# Appendix A. An omitted coupling in the $ns^2$–$np^2$ mixing of multiconfiguration Dirac–Fock theory

Outside closed shells, the configurations $ns^2$ and $np^2$ supply three $jj$-coupled states with $J=0$, joined by three off-diagonal matrix elements. The attempt in Section A.2 drops the element between $np_{1/2}^2$ and $np_{3/2}^2$, and **its result is wrong**: it breaks spin symmetry in the nonrelativistic limit and puts the energy below the variational minimum.

## A.1 Premises and conventions

Hartree atomic units are used, with $c=1/\alpha$. The Hamiltonian is the Dirac–Coulomb operator, restricted to orthonormal positive-energy orbitals with large and small radial components $P_a$ and $Q_a$, both real. The orbitals are held fixed, so the problem is the configuration-mixing step of the multiconfiguration Dirac–Fock cycle. With $\rho_{ab}=P_aP_b+Q_aQ_b$, the radial integrals are

$$
F^k(a,b)=\iint\rho_{aa}(r)\,\frac{r_<^k}{r_>^{k+1}}\,\rho_{bb}(r')\,dr\,dr',\qquad
G^k(a,b)=\iint\rho_{ab}(r)\,\frac{r_<^k}{r_>^{k+1}}\,\rho_{ab}(r')\,dr\,dr',
$$

so that $G^k(a,a)=F^k(a,a)$. The $J=0$ pair state of subshell $a$ is

$$
|a^2\rangle=\left(j_a+\tfrac12\right)^{-1/2}\sum_{m>0}\hat a^\dagger_{am}\,\hat a^\dagger_{\overline{am}}\,|\text{core}\rangle , \tag{A.1}
$$

where the bar denotes the time-reversed spinor. This definition fixes the phases. The states $ns^2$, $np_{1/2}^2$ and $np_{3/2}^2$ are written $|0\rangle$, $|1\rangle$ and $|3\rangle$. Their mixing coefficients are $x_0,x_1,x_3$, their weights are $w_i=x_i^2$, and $q=w_3/w_1$ is the weight ratio of the two $p$ subshells.

Let $I_a$ be the expectation value of the one-electron Dirac operator, less the rest energy, plus the direct and exchange field of the core. The diagonal elements are then $E_{\rm core}+2I_a+V_{aa}$, where $V$ is the repulsion of the two valence electrons. Different pair states differ in two orbitals, so the off-diagonal elements are $V_{ab}$.

Time reversal turns an overlap density into its complex conjugate. The amplitude for moving a pair from $(a,m)$ to $(b,m')$ is therefore the sum of two exchange integrals, $K_{am,bm'}+K_{am,b\,-m'}$. Summation over the projections, the multipole expansion of $1/r_{12}$ and the Wigner–Eckart theorem give

$$
V_{ab}=\sqrt{(2j_a+1)(2j_b+1)}\;\sum_k
\begin{pmatrix}j_a&k&j_b\\ \tfrac12&0&-\tfrac12\end{pmatrix}^{2}G^k(a,b). \tag{A.2}
$$

The sum runs over those $k$ for which $(j_a,k,j_b)$ form a triangle and $l_a+l_b+k$ is even.

The eigenvalue problem is solved in a reduced model with three premises.

1. The Coulomb integrals, $I_s$ and $I_{p_{1/2}}\equiv I_p$ take their values for $c\to\infty$, with one radial function common to both $p$ subshells. The abbreviations $g=G^1(s,p)$ and $f=F^2(p,p)$ denote positive numbers.
2. Relativity enters through the fine-structure splitting $\delta=I_{p_{3/2}}-I_{p_{1/2}}\ge0$, which vanishes for $c\to\infty$.
3. The gap $D$ between the diagonal energies of $|1\rangle$ and $|0\rangle$ exceeds $f/5$, where

$$
D=2(I_p-I_s)+F^0(p,p)-F^0(s,s). \tag{A.3}
$$

Energies are counted from the diagonal element of $|0\rangle$. Since that state is coupled to the others, the lowest eigenvalue is negative.

## A.2 The attempt (wrong)

**Step 1.** For $a=b$, Eq. (A.2) admits $k=0$ when $j=1/2$, and $k=0,2$ when $j=3/2$. The squared $3j$ symbol is $1/(2j+1)$ for $k=0$ and $1/20$ for the quadrupole term. Hence

$$
V_{00}=F^0(s,s),\qquad V_{11}=F^0(p_{1/2},p_{1/2}),\qquad
V_{33}=F^0(p_{3/2},p_{3/2})+\tfrac15F^2(p_{3/2},p_{3/2}).
$$

**Step 2.** Between $s$ and either $p$ subshell the allowed rank is $k=1$, and both squared $3j$ symbols equal $1/6$:

$$
V_{01}=\tfrac13G^1(s,p_{1/2}),\qquad V_{03}=\tfrac{\sqrt2}{3}\,G^1(s,p_{3/2}). \tag{A.4}
$$

**Step 3 (false).** "Between the two $p$ subshells, $k=0$ is barred by their different $j$, $k=1$ by parity, and $k=2$ because a $j=1/2$ subshell has no quadrupole moment. Hence $V_{13}=0$."

**Step 4.** With primes marking the faulty quantities, the reduced matrix in the order $|0\rangle,|1\rangle,|3\rangle$ is

$$
H'=\begin{pmatrix}0&g/3&\sqrt2\,g/3\\ g/3&D&0\\ \sqrt2\,g/3&0&D+f/5+2\delta\end{pmatrix}\qquad\text{(wrong)}. \tag{A.5}
$$

Its last two rows give, for the lowest eigenvalue $E'$,

$$
\frac{x_1'}{x_0'}=-\frac{g/3}{D-E'},\qquad
\frac{x_3'}{x_0'}=-\frac{\sqrt2\,g/3}{D-E'+f/5+2\delta}.
$$

Insertion in the first row and division of the two amplitudes lead to

$$
E'=-\frac{g^2}{9}\left[\frac{1}{D-E'}+\frac{2}{D-E'+f/5+2\delta}\right],\qquad
q'=2\left(\frac{D-E'}{D-E'+f/5+2\delta}\right)^{2}\qquad\text{(wrong)}. \tag{A.6}
$$

The attempt thus describes two independent correlation channels, with a weight ratio that stays below 2 even at $\delta=0$.

## A.3 The symptom

For $c\to\infty$ the Hamiltonian commutes with the total spin. The state that grows out of the singlet $ns^2$ must then be a pure singlet, and this condition fixes $q$ without any radial integral.

Because time reversal is antiunitary, the operator $\frac12\sum_\mu\hat a^\dagger_\mu\hat a^\dagger_{\bar\mu}$, summed over the six $p$ spinors, is the same in every orthonormal basis of the shell. In a basis of real orbitals times spin functions it puts two electrons of opposite spin into each orbital with equal amplitude, which creates $^1S$. In the $jj$ basis it creates $|1\rangle+\sqrt2\,|3\rangle$, by Eq. (A.1). The orthogonal combination is the other $J=0$ level of $p^2$:

$$
|{}^1S\rangle=\frac{|1\rangle+\sqrt2\,|3\rangle}{\sqrt3},\qquad
|{}^3P_0\rangle=\frac{\sqrt2\,|1\rangle-|3\rangle}{\sqrt3}. \tag{A.7}
$$

The triplet weight of any state is accordingly

$$
w_T=\tfrac13\left(\sqrt2\,x_1-x_3\right)^2 . \tag{A.8}
$$

A pure singlet has $x_3=\sqrt2\,x_1$ and $q=2$. Equation (A.6) gives $q'<2$ at $\delta=0$, so **the faulty ground state contains a triplet part in the absence of spin–orbit coupling**.

The violation is visible in the matrix itself. At $\delta=0$, in the order $|0\rangle,|{}^1S\rangle,|{}^3P_0\rangle$, Eq. (A.5) becomes

$$
H'_{LS}=\begin{pmatrix}0&g/\sqrt3&0\\ g/\sqrt3&D+2f/15&-\sqrt2\,f/15\\ 0&-\sqrt2\,f/15&D+f/15\end{pmatrix}\qquad\text{(wrong)}.
$$

The singlet–triplet element $-\sqrt2 f/15$ is electrostatic and survives for $c\to\infty$. The first row, by contrast, does not involve $V_{13}$. Verifying that the two couplings of Eq. (A.4) combine to $g/\sqrt3$ therefore cannot reveal the slip.

The term energies of $p^2$ give a second test. If $\theta$ is the angle between the two electron positions, the angular densities of $^1S$ and $^3P$, summed over projections, are proportional to $\cos^2\theta$ and $\sin^2\theta$. The corresponding averages of the Legendre polynomial $P_2(\cos\theta)$ are $2/5$ and $-1/5$. The terms must lie at $D+2f/5$ and $D-f/5$, a distance $3f/5$ apart. The $p^2$ block of Eq. (A.5) has eigenvalues $D$ and $D+f/5$ at $\delta=0$, with one third of that separation.

## A.4 The faulty line

The error is the last clause of Step 3. A $j=1/2$ subshell has no quadrupole moment because $(\frac12,2,\frac12)$ is not a triangle, and this removes $F^2$ from $V_{11}$. The element $V_{13}$, however, contains the overlap density of $p_{1/2}$ with $p_{3/2}$. The relevant triad is $(\frac12,2,\frac32)$, which is a triangle, and $l_a+l_b+k=4$ is even. A selection rule for a diagonal moment was applied to a transition moment.

The squared $3j$ symbol for this triad is $1/10$, so Eq. (A.2) gives

$$
V_{13}=\frac{\sqrt2}{5}\,G^2(p_{1/2},p_{3/2}), \tag{A.9}
$$

which tends to $\sqrt2 f/5$ for $c\to\infty$.

Spin symmetry yields the same limit independently. If $V_{13}$ is left as an unknown at $\delta=0$, Eq. (A.7) gives

$$
\langle{}^3P_0|H|{}^1S\rangle=\tfrac13\left(V_{13}-\frac{\sqrt2\,f}{5}\right),
$$

and the vanishing of this element fixes both the size and the sign of $V_{13}$.

## A.5 The mended derivation

Steps 1 and 2 stand. Together with Eq. (A.9) they give the valence repulsion matrix for arbitrary four-component radial functions. In the reduced model the Hamiltonian is

$$
H=\begin{pmatrix}0&g/3&\sqrt2\,g/3\\ g/3&D&\sqrt2\,f/5\\ \sqrt2\,g/3&\sqrt2\,f/5&D+f/5+2\delta\end{pmatrix}, \tag{A.10}
$$

and in the basis of Eq. (A.7) it reads

$$
H_{LS}=\begin{pmatrix}0&g/\sqrt3&0\\ g/\sqrt3&D+2f/5+4\delta/3&-2\sqrt2\,\delta/3\\ 0&-2\sqrt2\,\delta/3&D-f/5+2\delta/3\end{pmatrix}.
$$

The singlet–triplet element is now proportional to $\delta$, and both term energies of Section A.3 are recovered.

**Nonrelativistic limit.** At $\delta=0$ the triplet decouples and lies at the positive energy $D-f/5$. The $ns^2$ state couples to $^1S$ through $g/\sqrt3$. With $\Delta=D+2f/5$, the lowest root and its total $p^2$ weight are

$$
E_0=\frac{\Delta}{2}-\sqrt{\frac{\Delta^2}{4}+\frac{g^2}{3}},\qquad
w_p=\frac{3E_0^2}{3E_0^2+g^2}. \tag{A.11}
$$

This weight divides as $w_1=w_p/3$ and $w_3=2w_p/3$.

**Finite splitting.** Let $E$ be the lowest eigenvalue of Eq. (A.10), and put $X=D-f/5-E$, which is positive by premise 3. Subtracting $\sqrt2$ times the second row of the eigenvalue equation from the third eliminates $x_0$ and leaves $(X+2\delta)\,x_3=\sqrt2\,X x_1$. Therefore

$$
q=2\left(\frac{X}{X+2\delta}\right)^2=2-\frac{8\delta}{X}+O(\delta^2). \tag{A.12}
$$

Substitution back into the second row gives

$$
\frac{x_3}{x_0}=-\frac{\sqrt2\,g/3}{X+3f/5+2\delta\,[1+f/(5X)]}. \tag{A.13}
$$

By the Hellmann–Feynman theorem, $dE/d\delta=2w_3$, which lies between 0 and 2. As $\delta$ grows, $X$ therefore falls while $X+2\delta$ and $\delta/X$ rise. Both $|x_0/x_3|$ and $|x_1/x_3|$ increase, so normalisation forces the $p_{3/2}^2$ weight $w_3$ to fall monotonically. For the Dirac levels of a point charge $Z_p$, the splitting that drives this fall is, to leading order in $Z_p\alpha$,

$$
\delta=\frac{Z_p^4\alpha^2}{4n^3}. \tag{A.14}
$$

**Nature of the error.** Where Eq. (A.12) adds $2\delta$ to the denominator, Eq. (A.6) adds $2\delta+f/5$. The faulty ratio thus has the form of Eq. (A.12) with two changes: $X$ is replaced by $D-E'$, and $\delta$ is increased by a spurious splitting $f/10$ that does not depend on $c$.

The sign of the energy error follows from using the correct eigenvector as a trial vector for $H'$:

$$
E'\le E-2V_{13}\,x_1x_3<E. \tag{A.15}
$$

The second inequality holds because $x_1$ and $x_3$ have the same sign. The faulty energy is thus lower than the true expectation value of any state in the three-function space. At $\delta=0$ the margin $2V_{13}x_1x_3$ equals $4fw_p/15$.

## A.6 Size of the error in neutral beryllium

For Be, the nuclear charge is $Z$ = 4, the core is $1s^2$ and $n=2$. The model orbitals are built from the normalised radial functions

$$
u=2\zeta_c^{3/2}\,r\,e^{-\zeta_c r},\qquad v=\frac{2}{\sqrt3}\,\zeta_v^{5/2}\,r^2e^{-\zeta_v r},
$$

as $P_{1s}=u$, $P_{2p}=v$ and $P_{2s}=(v-Su)/\sqrt{1-S^2}$, where $S=\int uv\,dr$. The exponents are assumed parameters, $\zeta_c$ = 3.7 and $\zeta_v$ = 1.0 in inverse bohr, and give $S$ = 0.202. All numbers below belong to this model.

For a valence orbital $a$ of angular momentum $l$, the energy in the field of the core is

$$
I_a=\int_0^\infty\left[\tfrac12\left(\frac{dP_a}{dr}\right)^2+\left(\frac{l(l+1)}{2r^2}-\frac Zr\right)P_a^2\right]dr+2F^0(1s,a)-\frac{G^l(1s,a)}{2l+1}.
$$

Evaluation of the integrals and of Eq. (A.3) gives the following values, which satisfy premise 3.

| Quantity | Value (hartree) |
|---|---|
| $I_s$ | -0.6559 |
| $I_p$ | -0.5146 |
| $F^0(s,s)$ | 0.3553 |
| $F^0(p,p)$ | 0.3633 |
| $g$ | 0.2337 |
| $f$ | 0.1758 |
| $D$ | 0.2905 |

The omitted element is $V_{13}$ = 0.0497 hartree, compared with the retained $V_{01}$ = 0.0779 hartree and $V_{03}$ = 0.110 hartree.

The function $v$ is the hydrogenic $2p$ orbital of charge $Z_p=2\zeta_v$. As a further assumption, the splitting is taken from Eq. (A.14) with this charge, which gives $\delta$ = 2.66 × 10⁻⁵ hartree, or 0.725 meV. The lowest roots of Eqs. (A.5) and (A.10), with the same orbitals in both, compare as follows.

| Quantity | Wrong, with $\delta$ | Mended, with $\delta$ | Mended, $\delta=0$ |
|---|---|---|---|
| Energy (hartree) | -0.050119 | -0.044879 | -0.044883 |
| $w_0$ | 0.87855 | 0.90041 | 0.90039 |
| $w_1$ | 0.04596 | 0.03320 | 0.03320 |
| $w_3$ | 0.07550 | 0.06639 | 0.06640 |
| $q$ | 1.6428 | 1.9993 | 2 |
| $w_T$ | 2.7 × 10⁻⁴ | 7.0 × 10⁻¹⁰ | 0 |

The slip lowers the energy by 0.00524 hartree, or 0.143 eV, in keeping with the minimum of 0.00467 hartree required by Eq. (A.15). It overstates the near-degeneracy stabilisation of 1.22 eV by 12 %. The $p_{1/2}^2$ weight comes out too large by 38 % and the $p_{3/2}^2$ weight by 14 %.

The spurious splitting $f/10$ is 0.478 eV, which is 660 times $\delta$. The departure of the weight ratio from 2 is 7.1 × 10⁻⁴ in the mended calculation and 0.357 in the faulty one. Read as a relativistic effect, the faulty value would be too large by a factor of 500. When $\delta$ is set to zero, the mended ratio returns to 2, whereas the faulty ratio remains at 1.6433.

The departure $2-q$ is plotted below against the splitting $\delta$, with $D$, $f$ and $g$ held at their Be values. The mended curve vanishes as $8\delta/X$ for small $\delta$, while the faulty one levels off at 0.357. The two approach each other only when $\delta$ exceeds the spurious splitting $f/10$ = 0.0176 hartree, far above the $\delta$ of the Be model.

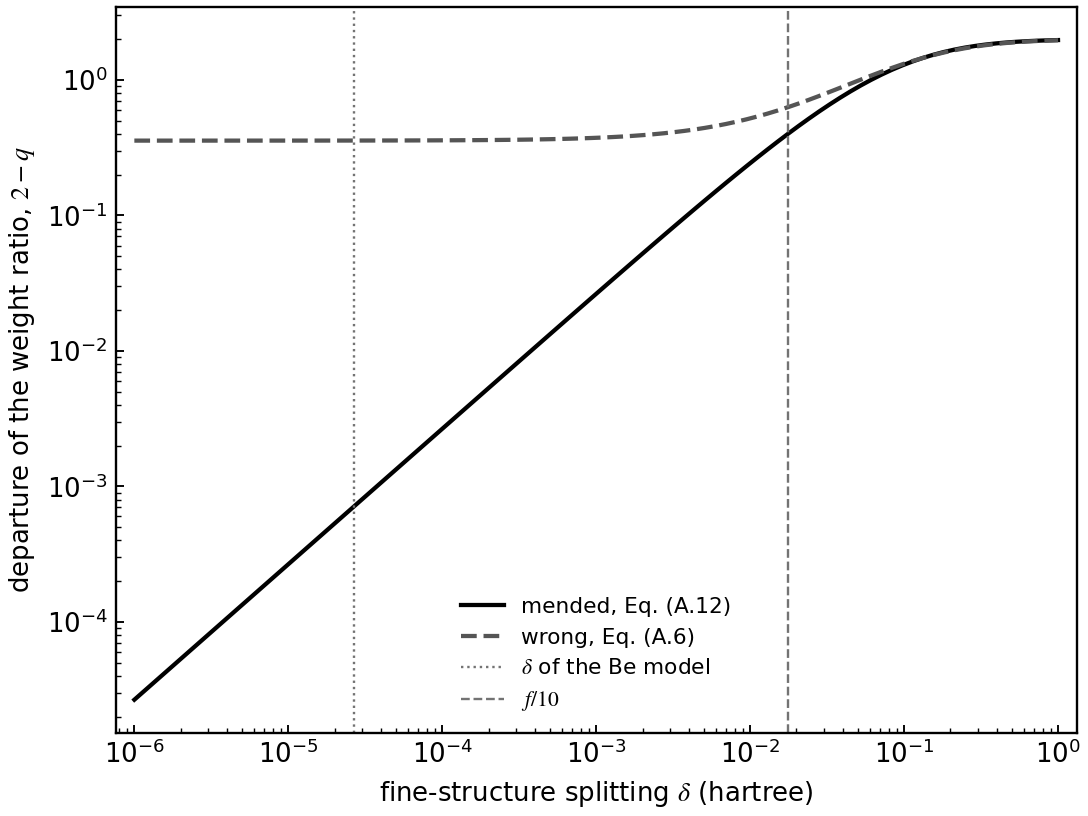

